Appendix: Peak force in a relaxing oxide during wet oxidation of silicon at 950 °C

Problem

A bare silicon wafer is oxidised in steam at a constant 950 °C for 14400 s. In a model of this process, the oxide thickness follows h(t) = √(Bt), with an assumed parabolic rate constant B = 50 nm²/s. New oxide forms at the interface with an assumed in-plane biaxial compressive stress σ₀ = 0.3 GPa, which then relaxes with an assumed Maxwell time τ = 6000 s.

The substrate is rigid, and each oxide layer keeps its in-plane strain and its thickness once formed. Compression is counted positive. The force per width F is the in-plane stress integrated over the oxide thickness.

Find
(a) F as a function of time,
(b) the time, thickness, force per width and mean stress at the force maximum,
(c) the force per width at the end of the oxidation.

Solution

(a) At fixed strain, a Maxwell solid obeys dσ/dt = −σ/τ. A layer formed at time s therefore has at time t the stress

σ(t,s) = σ₀ exp[−(t − s)/τ].

The layer formed between s and s + ds has thickness dh = ½√(B/s) ds. Summing over all layers gives

F(t) = σ₀ ∫₀ᵗ exp[−(t − s)/τ] ½√(B/s) ds.

With s = τu², ds = 2τu du and ½√(B/s) ds = √(Bτ) du. Hence

F(t) = σ₀ √(Bτ) D(x), x = √(t/τ),

where D(x) = exp(−x²) ∫₀ˣ exp(u²) du is the Dawson function.

(b) Differentiation gives

D′(x) = 1 − 2xD(x).

Since D(0) = 0 and D′(0) = 1, the force first rises. It cannot rise forever: D′ ≥ 0 would require D ≤ 1/(2x), which tends to zero. So D has a stationary point. At any such point D″ = −2D < 0, which makes it a maximum. Two maxima would need a minimum between them, so there is a single one, at the root of

2xD(x) = 1, xₘ = 0.9241.

The time of the maximum is

tₘ = xₘ²τ = 0.854 τ = 5120 s,

and the thickness is

hₘ = √(Btₘ) = √(50 nm²/s × 5120 s) = 506 nm.

The length in the prefactor is √(Bτ) = 548 nm, and D(xₘ) = 1/(2xₘ) = 0.541. With 1 GPa nm = 1 N/m,

Fₘ = 0.3 GPa × 548 nm × 0.541 = 88.9 N/m.

The mean stress is

Fₘ/hₘ = σ₀/(2xₘ²) = 0.176 GPa.

(c) At the end, x = √(14400 s / 6000 s) = 1.55 and D(x) = 0.414, so

F = 0.3 GPa × 548 nm × 0.414 = 68.1 N/m.

The oxide is then 849 nm thick. It is thicker than at the maximum but carries a smaller force, because relaxation removes force faster than new oxide adds it after tₘ.

The force maximum comes later and is higher when the Maxwell time is longer. The curves show F(t) for τ = 6000 s and for half and twice this value, with B = 50 nm²/s and σ₀ = 0.3 GPa held fixed. The vertical line marks tₘ for τ = 6000 s.

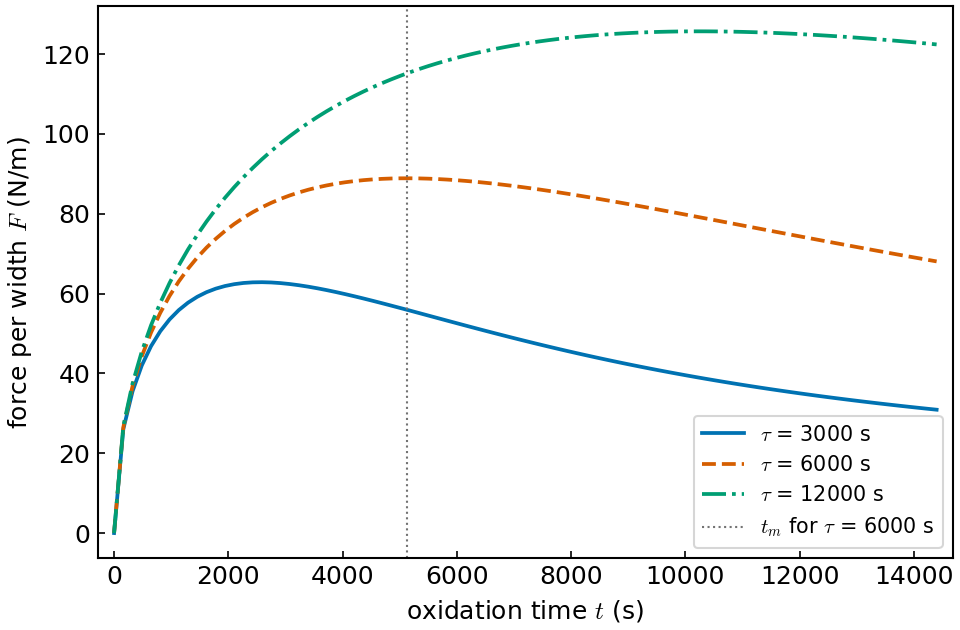

Answer: in this model the compressive force per width peaks at 88.9 N/m after 5120 s and has fallen to 68.1 N/m at the end of the oxidation.